\section*{Attenuation of the drain field in a p-well gap}

\subsection*{Model and conventions}

A vertical MOSFET in the blocking state is built from stripe cells of pitch $P$. Its potential $\phi(x,y)$ does not depend on the coordinate along the stripes. The depth $y$ increases toward the drain and is zero at the oxide--semiconductor interface; $x=0$ is the middle of the gap of width $W$ between two p-wells. The problems share the following premises.

\begin{enumerate}
\item The wells fill $W/2\le|x|\le P/2$, $0\le y\le d$, and are conductors at $\phi=0$. The gate is a conductor at $\phi=0$ in the plane $y=-t_{ox}$. Built-in and flat-band voltages are set to zero.
\item The oxide over the gap and its interface carry no charge. The side faces $x=\pm W/2$ of this oxide are held at $\phi=0$, so the grounded walls of the gap continue up to the gate.
\item The gap is fully depleted and has the uniform donor density $N_J$. The drift layer $d<y<d+L$ is fully depleted, has the uniform donor density $N_D$, and ends on the drain, a conductor at the potential $V_D$.
\item The absolute permittivities $\varepsilon_s$ of the semiconductor and $\varepsilon_{ox}$ of the oxide are constant and isotropic.
\end{enumerate}

We use SI units, write $q$ for the elementary charge, and abbreviate
\begin{equation}
k=\frac{\pi}{W},\qquad r=\frac{\varepsilon_s}{\varepsilon_{ox}} .
\end{equation}
Vertical fields are counted positive when they point toward the gate, so they equal $+\partial\phi/\partial y$. The potential in the plane of the gap bottom is $f(x)=\phi(x,d)$. Problems 1 to 5 treat it as given, and Problem 6 determines it from $V_D$.

\subsection*{Problem 1. Lateral modes}

Expand the potential in the gap and in the oxide in lateral modes. Find the equation and the boundary conditions for each mode, and separate the effect of $f$ from that of the donors in the gap.

\paragraph{Solution.}
Poisson's equation reads $\nabla^2\phi=-qN_J/\varepsilon_s$ in the gap and $\nabla^2\phi=0$ in the oxide. The potential is even in $x$ and vanishes at $x=\pm W/2$. The functions $\cos k_nx$, with $k_n=nk$ and odd $n\ge1$, form a complete orthogonal set with these properties, and the square of each integrates to $W/2$ across the gap. All sums over $n$ run over these odd values. We write
\begin{equation}
\phi=\sum_n\phi_n(y)\cos k_nx,\qquad
V_n=\frac{2}{W}\int_{-W/2}^{W/2}f(x)\cos k_nx\,dx .
\end{equation}
The coefficient $V_1$ is the fundamental amplitude at the gap bottom. A constant has the expansion
\begin{equation}\label{eq:cn}
1=\sum_nc_n\cos k_nx,\qquad c_n=\frac{4s_n}{n\pi},\qquad s_n=(-1)^{(n-1)/2},
\end{equation}
for $|x|<W/2$. Projecting Poisson's equation on $\cos k_nx$ therefore gives
\begin{equation}\label{eq:ode}
\phi_n''-k_n^2\phi_n=
\begin{cases}0,&-t_{ox}<y<0,\\ -k_n^2U_n,&0<y<d,\end{cases}
\qquad U_n=\frac{qN_Jc_n}{\varepsilon_sk_n^2}.
\end{equation}
At the uncharged interface the potential and the normal displacement are continuous. Thus $\phi_n$ is continuous at $y=0$, and
\begin{equation}\label{eq:bc}
\phi_n(-t_{ox})=0,\qquad \phi_n'(0^-)=r\,\phi_n'(0^+),\qquad \phi_n(d)=V_n .
\end{equation}
These equations are linear and do not couple different $n$. Each mode is the sum of a \emph{transmitted part}, obtained with $U_n=0$, and a \emph{donor part}, obtained with $V_n=0$. The fields of the two parts add.

\subsection*{Problem 2. The oxide as a boundary condition}

Replace the oxide by a condition on the semiconductor side of the interface. Find where the oxide field of the fundamental mode is largest.

\paragraph{Solution.}
The solution of \eqref{eq:ode} in the oxide that vanishes at the gate is
\begin{equation}
\phi_n(y)=A_n\sinh k_n(y+t_{ox}).
\end{equation}
At the interface its value is $A_n\sinh k_nt_{ox}$ and its slope is $k_nA_n\cosh k_nt_{ox}$. Their ratio, $\tanh(k_nt_{ox})/k_n$, is independent of $A_n$. With the slope condition in \eqref{eq:bc} we obtain
\begin{equation}\label{eq:robin}
\phi_n(0)=\frac{\beta_n}{k_n}\,\phi_n'(0^+),\qquad \beta_n=r\tanh k_nt_{ox}.
\end{equation}
For the fundamental mode put $\eta=k(y+t_{ox})$. The squared magnitude of its field in the oxide is
\begin{equation}
k^2A_1^2\left(\cosh^2\eta\,\cos^2kx+\sinh^2\eta\,\sin^2kx\right)
=k^2A_1^2\left(\sinh^2\eta+\cos^2kx\right).
\end{equation}
The first term in the last bracket grows from the gate to the interface, and the second is largest at $x=0$. The peak therefore lies at the interface, in the middle of the gap. The lateral component vanishes there, and the peak field is $\phi_1'(0^-)=r\,\phi_1'(0^+)$.

\subsection*{Problem 3. Transmission through the gap}

Find the peak oxide field $E_{ox}$ that a fundamental amplitude $V_1>0$ adds. Check the result for a gap that is wide compared with both $d$ and $t_{ox}$.

\paragraph{Solution.}
For $U_n=0$ the solution in the gap is a combination of $\sinh k_ny$ and $\cosh k_ny$. Condition \eqref{eq:robin} fixes the ratio of their coefficients:
\begin{equation}
\phi_n(y)=b_n\left(\sinh k_ny+\beta_n\cosh k_ny\right).
\end{equation}
The condition at the gap bottom gives $b_n=V_n/D_n$, where
\begin{equation}\label{eq:D}
D_n=\sinh k_nd+\beta_n\cosh k_nd .
\end{equation}
The slope on the semiconductor side of the interface is $k_nb_n$, and on the oxide side it is $r$ times as large. Mode $n$ thus contributes the oxide field
\begin{equation}\label{eq:En}
E_n=\frac{rk_nV_n}{D_n}
\end{equation}
at $x=y=0$. By Problem 2 this is the peak value when $n=1$, so that $E_{ox}=E_1$:
\begin{equation}\label{eq:main}
\boxed{E_{ox}=\frac{\varepsilon_skV_1}
{\varepsilon_{ox}\left[\sinh kd+\dfrac{\varepsilon_s}{\varepsilon_{ox}}\tanh(kt_{ox})\cosh kd\right]},
\qquad k=\frac{\pi}{W}}
\end{equation}
Under the stated premises this holds for any positive $kd$ and $kt_{ox}$.

For $k\to0$ at fixed $d$ and $t_{ox}$ we have $D_1/k\to d+rt_{ox}$, and hence
\begin{equation}
E_{ox}\to\frac{rV_1}{d+rt_{ox}} .
\end{equation}
In this limit $E_{ox}t_{ox}+(E_{ox}/r)\,d=V_1$. The voltage divides between two plane dielectric layers with a common displacement, as it must when the walls are far away.

\subsection*{Problem 4. Thin oxide, deep gap, higher modes}

(a) Find the thin-oxide form of \eqref{eq:main} and bound its error. (b) Find the deep-gap form and bound its error. (c) Bound the contribution of a higher mode relative to that of the fundamental.

\paragraph{Solution.}
(a) For $z=kt_{ox}\ll1$ we replace $\tanh z$ by $z$:
\begin{equation}\label{eq:thin}
E_{\mathrm{thin}}=\frac{\varepsilon_skV_1}
{\varepsilon_{ox}\left[\sinh kd+(\varepsilon_skt_{ox}/\varepsilon_{ox})\cosh kd\right]} .
\end{equation}
The bracket exceeds $D_1$ by $r(z-\tanh z)\cosh kd$, and is itself larger than $rz\cosh kd$. Since $0\le\tanh s\le s$ for $s\ge0$,
\begin{equation}
0\le z-\tanh z=\int_0^z\tanh^2s\,ds\le\frac{z^3}{3}.
\end{equation}
The thin-oxide form therefore lies below \eqref{eq:main}, with
\begin{equation}\label{eq:thinerr}
0\le1-\frac{E_{\mathrm{thin}}}{E_{ox}}\le\frac{(kt_{ox})^2}{3}.
\end{equation}

(b) Writing the hyperbolic functions in \eqref{eq:D} as exponentials gives
\begin{equation}
D_1=\frac{1+\beta_1}{2}\,e^{kd}\left(1-\gamma e^{-2kd}\right),\qquad
\gamma=\frac{1-\beta_1}{1+\beta_1}.
\end{equation}
For $kd\gg1$ the last bracket tends to one, which leaves
\begin{equation}\label{eq:deep}
E_{\mathrm{deep}}=\frac{2\pi r}{1+\beta_1}\,\frac{V_1}{W}\,e^{-\pi d/W},\qquad
1-\frac{E_{\mathrm{deep}}}{E_{ox}}=\gamma e^{-2kd}.
\end{equation}
Because $\beta_1>0$, we have $|\gamma|<1$, and the relative error is smaller in magnitude than $e^{-2\pi d/W}$. At fixed $V_1$ and $W$, a deep gap attenuates the field as $\exp(-\pi d/W)$. The decay length $W/\pi$ is set by the gap width, while the permittivities and the oxide thickness enter the prefactor. Each additional depth
\begin{equation}\label{eq:decade}
\Delta d=\frac{W}{\pi}\ln10
\end{equation}
divides $E_{\mathrm{deep}}$ by ten.

(c) With $u=kd$, the exponential forms of the hyperbolic functions show that
\begin{equation}
\frac{\sinh nu}{\sinh u}\ge e^{(n-1)u},\qquad
\frac{\cosh nu}{\cosh u}\ge\frac{e^{(n-1)u}}{1+e^{-2u}} .
\end{equation}
Also $\beta_n\ge\beta_1$. Each term of $D_n$ is therefore at least $e^{(n-1)u}/(1+e^{-2u})$ times the corresponding term of $D_1$, and \eqref{eq:En} yields
\begin{equation}
\left|\frac{E_n}{E_1}\right|\le n\left|\frac{V_n}{V_1}\right|\left(1+e^{-2kd}\right)e^{-(n-1)kd}.
\end{equation}
For a given profile $f$, increasing depth suppresses every higher mode relative to the fundamental. The first of them, $n=3$, carries the extra factor $e^{-2\pi d/W}$.

\subsection*{Problem 5. Donors in the gap}

Find the oxide field that the donors of the gap add at $x=y=0$, and its limit for a deep gap. Find also the slope of each complete mode at the gap bottom.

\paragraph{Solution.}
The function $U_n(1-\cosh k_ny)$ solves \eqref{eq:ode} in the gap and has zero value and zero slope at $y=0$. Adding it to the homogeneous solution preserves \eqref{eq:robin}, so
\begin{equation}\label{eq:full}
\phi_n=U_n(1-\cosh k_ny)+b_n\left(\sinh k_ny+\beta_n\cosh k_ny\right).
\end{equation}
The condition $\phi_n(d)=V_n$ now requires
\begin{equation}
b_n=\frac{V_n+U_n(\cosh k_nd-1)}{D_n}.
\end{equation}
The oxide field of the mode is again $rk_nb_n$. Its term in $V_n$ reproduces \eqref{eq:En}. Its term in $U_n$, summed over the modes with \eqref{eq:cn} and \eqref{eq:ode}, is
\begin{equation}\label{eq:EN}
E_J=\frac{4qN_JW}{\pi^2\varepsilon_{ox}}\sum_n\frac{s_n}{n^2}\,\frac{\cosh k_nd-1}{D_n}.
\end{equation}
The total oxide field at the middle of the interface is
\begin{equation}\label{eq:total}
E_c=E_{ox}+E_h+E_J,\qquad E_h=\sum_{n\ge3}E_n .
\end{equation}
The last fraction in \eqref{eq:EN} lies between zero and one, so the series is dominated by $\sum n^{-2}$ and the limit $d\to\infty$ may be taken term by term:
\begin{equation}\label{eq:floor}
E_J^\infty=\frac{4qN_JW}{\pi^2\varepsilon_{ox}}\sum_n\frac{s_n}{n^2(1+\beta_n)} .
\end{equation}
The terms alternate in sign and decrease in magnitude. Hence $E_J^\infty$ is positive and smaller than $4qN_JW/[\pi^2\varepsilon_{ox}(1+\beta_1)]$. Depth removes the transmitted field but leaves this donor field.

Differentiating \eqref{eq:full} at $y=d$, inserting $b_n$ and using $\cosh^2-\sinh^2=1$ gives
\begin{equation}\label{eq:slope}
\phi_n'(d)=Y_nV_n-G_n ,
\end{equation}
where
\begin{align}
Y_n&=\frac{k_n\left(\cosh k_nd+\beta_n\sinh k_nd\right)}{D_n},\\
G_n&=\frac{k_nU_n\left(\cosh k_nd-1+\beta_n\sinh k_nd\right)}{D_n}.
\end{align}

\subsection*{Problem 6. From the drain voltage to the amplitudes}

(a) Solve for the potential in the drift layer and derive linear equations for the $V_n$. (b) For reference, find the oxide field of a plane structure without wells, in which the oxide lies directly on the drift layer.

\paragraph{Solution.}
(a) On the plane $y=d$ the potential is $\sum_nV_n\cos k_nx$ across the gap and zero on the well bottoms. It is even and has period $P$, so
\begin{equation}
f(x)=f_0+\sum_{m\ge1}f_m\cos\kappa_mx,\qquad \kappa_m=\frac{2\pi m}{P},
\end{equation}
with $m$ an integer and
\begin{equation}\label{eq:fm}
f_0=\frac1P\sum_nI_{n0}V_n,\qquad f_m=\frac2P\sum_nI_{nm}V_n .
\end{equation}
The overlap integrals, including the case $\kappa_0=0$, are
\begin{equation}
I_{nm}=\int_{-W/2}^{W/2}\cos k_nx\,\cos\kappa_mx\,dx
=\frac{2s_nk_n\cos(\kappa_mW/2)}{k_n^2-\kappa_m^2},
\end{equation}
with the limiting value $W/2$ if $\kappa_m=k_n$. Put $\zeta=y-d$. The solution of Poisson's equation that equals $f$ at $\zeta=0$ and $V_D$ at $\zeta=L$ is
\begin{align}
\phi={}&f_0+(V_D-f_0)\frac{\zeta}{L}+\frac{qN_D}{2\varepsilon_s}\,\zeta(L-\zeta)\nonumber\\
&+\sum_{m\ge1}f_m\cos\kappa_mx\,\frac{\sinh\kappa_m(L-\zeta)}{\sinh\kappa_mL}.\label{eq:drift}
\end{align}
Its slope at the top of the drift layer is
\begin{equation}\label{eq:top}
\left.\frac{\partial\phi}{\partial y}\right|_{\zeta=0}
=E_{\mathrm{dr}}-\frac{f_0}{L}-\sum_{m\ge1}\kappa_m\coth(\kappa_mL)\,f_m\cos\kappa_mx ,
\end{equation}
where
\begin{equation}\label{eq:Edr}
E_{\mathrm{dr}}=\frac{V_D}{L}+\frac{qN_DL}{2\varepsilon_s}
\end{equation}
is the field that a completely grounded plane $y=d$ would receive.

Across the opening $|x|<W/2$ the permittivity is the same on both sides and there is no sheet charge, so the slope is continuous. We multiply \eqref{eq:top} by $(2/W)\cos k_nx$, integrate over the opening, and equate the result to \eqref{eq:slope}. With \eqref{eq:fm} and $2I_{n0}/W=c_n$ this gives
\begin{equation}\label{eq:system}
Y_nV_n+\sum_{l\ \mathrm{odd}}C_{nl}V_l=c_nE_{\mathrm{dr}}+G_n ,
\end{equation}
where
\begin{equation}
C_{nl}=\frac{2}{WP}\left[\frac{I_{n0}I_{l0}}{L}
+2\sum_{m\ge1}\kappa_m\coth(\kappa_mL)\,I_{nm}I_{lm}\right].
\end{equation}
The matrix $C$ is a sum of outer products with positive weights, and every $Y_n$ is positive. The matrix of \eqref{eq:system} is thus positive definite, and each finite truncation has a unique solution. The drain voltage enters through $E_{\mathrm{dr}}$.

(b) Without wells the potential is independent of $x$. If $E_{\mathrm{pl}}$ is the oxide field, the top of the drift layer is at $f_0=E_{\mathrm{pl}}t_{ox}$. Continuity of the displacement and \eqref{eq:top} give $E_{\mathrm{pl}}=r(E_{\mathrm{dr}}-f_0/L)$, and so
\begin{equation}\label{eq:plane}
E_{\mathrm{pl}}=\frac{rE_{\mathrm{dr}}}{1+rt_{ox}/L}.
\end{equation}

\subsection*{Problem 7. A 1.2 kV SiC MOSFET with a narrowed gap}

A model SiC MOSFET blocks $V_D=1200$ V, and its gap has been narrowed to $W=1\,\mu\mathrm{m}$. The following parameters are assumed, so the results are those of the model:
\begin{itemize}
\item permittivities $\varepsilon_s=10\,\varepsilon_0$ and $\varepsilon_{ox}=4\,\varepsilon_0$, with $\varepsilon_0$ the vacuum permittivity;
\item oxide thickness $t_{ox}=50$ nm and well depth $d=1\,\mu\mathrm{m}$;
\item pitch $P=5\,\mu\mathrm{m}$ and drift thickness $L=10\,\mu\mathrm{m}$;
\item donor densities $N_J=2 \times 10^{16}\,\mathrm{cm^{-3}}$ and $N_D=10^{16}\,\mathrm{cm^{-3}}$.
\end{itemize}
(a) Find the oxide field without wells. (b) Find $V_1$ and $E_{ox}$, and compare the two limiting forms. (c) Find the total field $E_c$, and compare with a cell that has an assumed gap of $2\,\mu\mathrm{m}$ and is otherwise the same. (d) Find what deeper wells achieve at fixed amplitudes $V_n$.

\paragraph{Solution.}
(a) The permittivity ratio is $r=2.5$. Equations \eqref{eq:Edr} and \eqref{eq:plane} give
\begin{equation}
E_{\mathrm{dr}}=2.10\ \mathrm{MV/cm},\qquad
E_{\mathrm{pl}}=5.20\ \mathrm{MV/cm}.
\end{equation}

(b) We solve \eqref{eq:system} with $n,l\le23$ and $m\le60$ and obtain $V_1=51.9$ V, which is 4.3\,\% of the drain voltage. The coarser truncation $n,l\le11$, $m\le30$ gives $51.9$ V. By \eqref{eq:drift}, the cell-averaged field at the drain is
\begin{equation}
\frac{V_D-f_0}{L}-\frac{qN_DL}{2\varepsilon_s}=0.288\ \mathrm{MV/cm}.
\end{equation}
It is positive, consistent with a drift layer depleted down to the drain.

The narrowed gap has $kd=3.14$ and $kt_{ox}=0.157$, so that $\beta_1=0.390$ and $D_1=16.1$. Equation \eqref{eq:main} yields
\begin{equation}
E_{ox}=0.254\ \mathrm{MV/cm}.
\end{equation}
The thin-oxide form \eqref{eq:thin} is lower by 0.23\,\%, within the bound of 0.82\,\% from \eqref{eq:thinerr}. The deep-gap form \eqref{eq:deep} is lower by 0.082\,\%, within its bound of 0.19\,\%.

(c) We solve \eqref{eq:system} for the wider gap with the same truncation $n,l\le23$, $m\le60$. For both cells $E_h$ is summed over the computed amplitudes, and the series \eqref{eq:EN} is taken through $n=99$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & narrowed gap & wider gap\\
\hline
$W$ ($\mu$m) & 1 & 2\\
$\exp(-\pi d/W)$ & 0.0432 & 0.208\\
$E_{ox}/V_1=rk/D_1$ ($\mu\mathrm{m}^{-1}$) & 0.489 & 1.41\\
$V_1$ (V) & 51.9 & 104\\
$E_{ox}$ (MV/cm) & 0.254 & 1.46\\
$E_h$ (kV/cm) & −0.12 & −18\\
$E_J$ (MV/cm) & 0.226 & 0.356\\
$E_c$ (MV/cm) & 0.480 & 1.80\\
\hline
\end{tabular}
\end{center}

Narrowing acts on both factors of $E_{ox}$. It divides the amplitude $V_1$ by 2.00 and the transfer factor $rk/D_1$ by 2.88, so $E_{ox}$ falls by a factor of 5.76. The donor field falls by the smaller factor 1.57, and its share of $E_c$ rises from 20\,\% to 47\,\%. In the narrowed gap the higher modes together amount to less than one percent of $E_{ox}$.

(d) For the narrowed gap, \eqref{eq:decade} shows that each further $0.733\,\mu\mathrm{m}$ of well depth divides $E_{\mathrm{deep}}$ by ten. As $d\to\infty$ at fixed $V_n$, the total \eqref{eq:total} tends to the donor limit \eqref{eq:floor}, which is $E_J^\infty=0.248$ MV/cm, a factor of 1.9 below its value at the assumed depth. At that depth the narrowed cell blocks $1200$ V with an oxide field of $0.480$ MV/cm at the middle of the gap. This is 10.8 times lower than the field without wells, and the fundamental amplitude transmitted through the gap supplies $0.254$ MV/cm of it.

How deep is it worth making the wells? The figure shows $E_{ox}$ from \eqref{eq:main}, $E_J$ from the first five terms of \eqref{eq:EN}, and their sum against $d$, for $W=1\,\mu\mathrm{m}$ with $V_1$ held at $51.9$ V and the other parameters unchanged. The transmitted field falls almost exponentially and drops below the donor field just beyond the assumed depth, so further depth gains less and less as the sum levels off toward $E_J^\infty=0.248$ MV/cm.

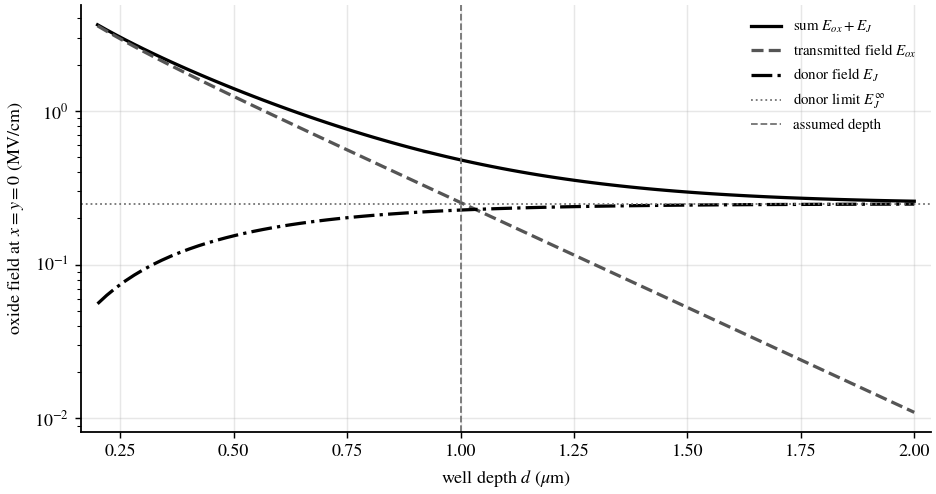

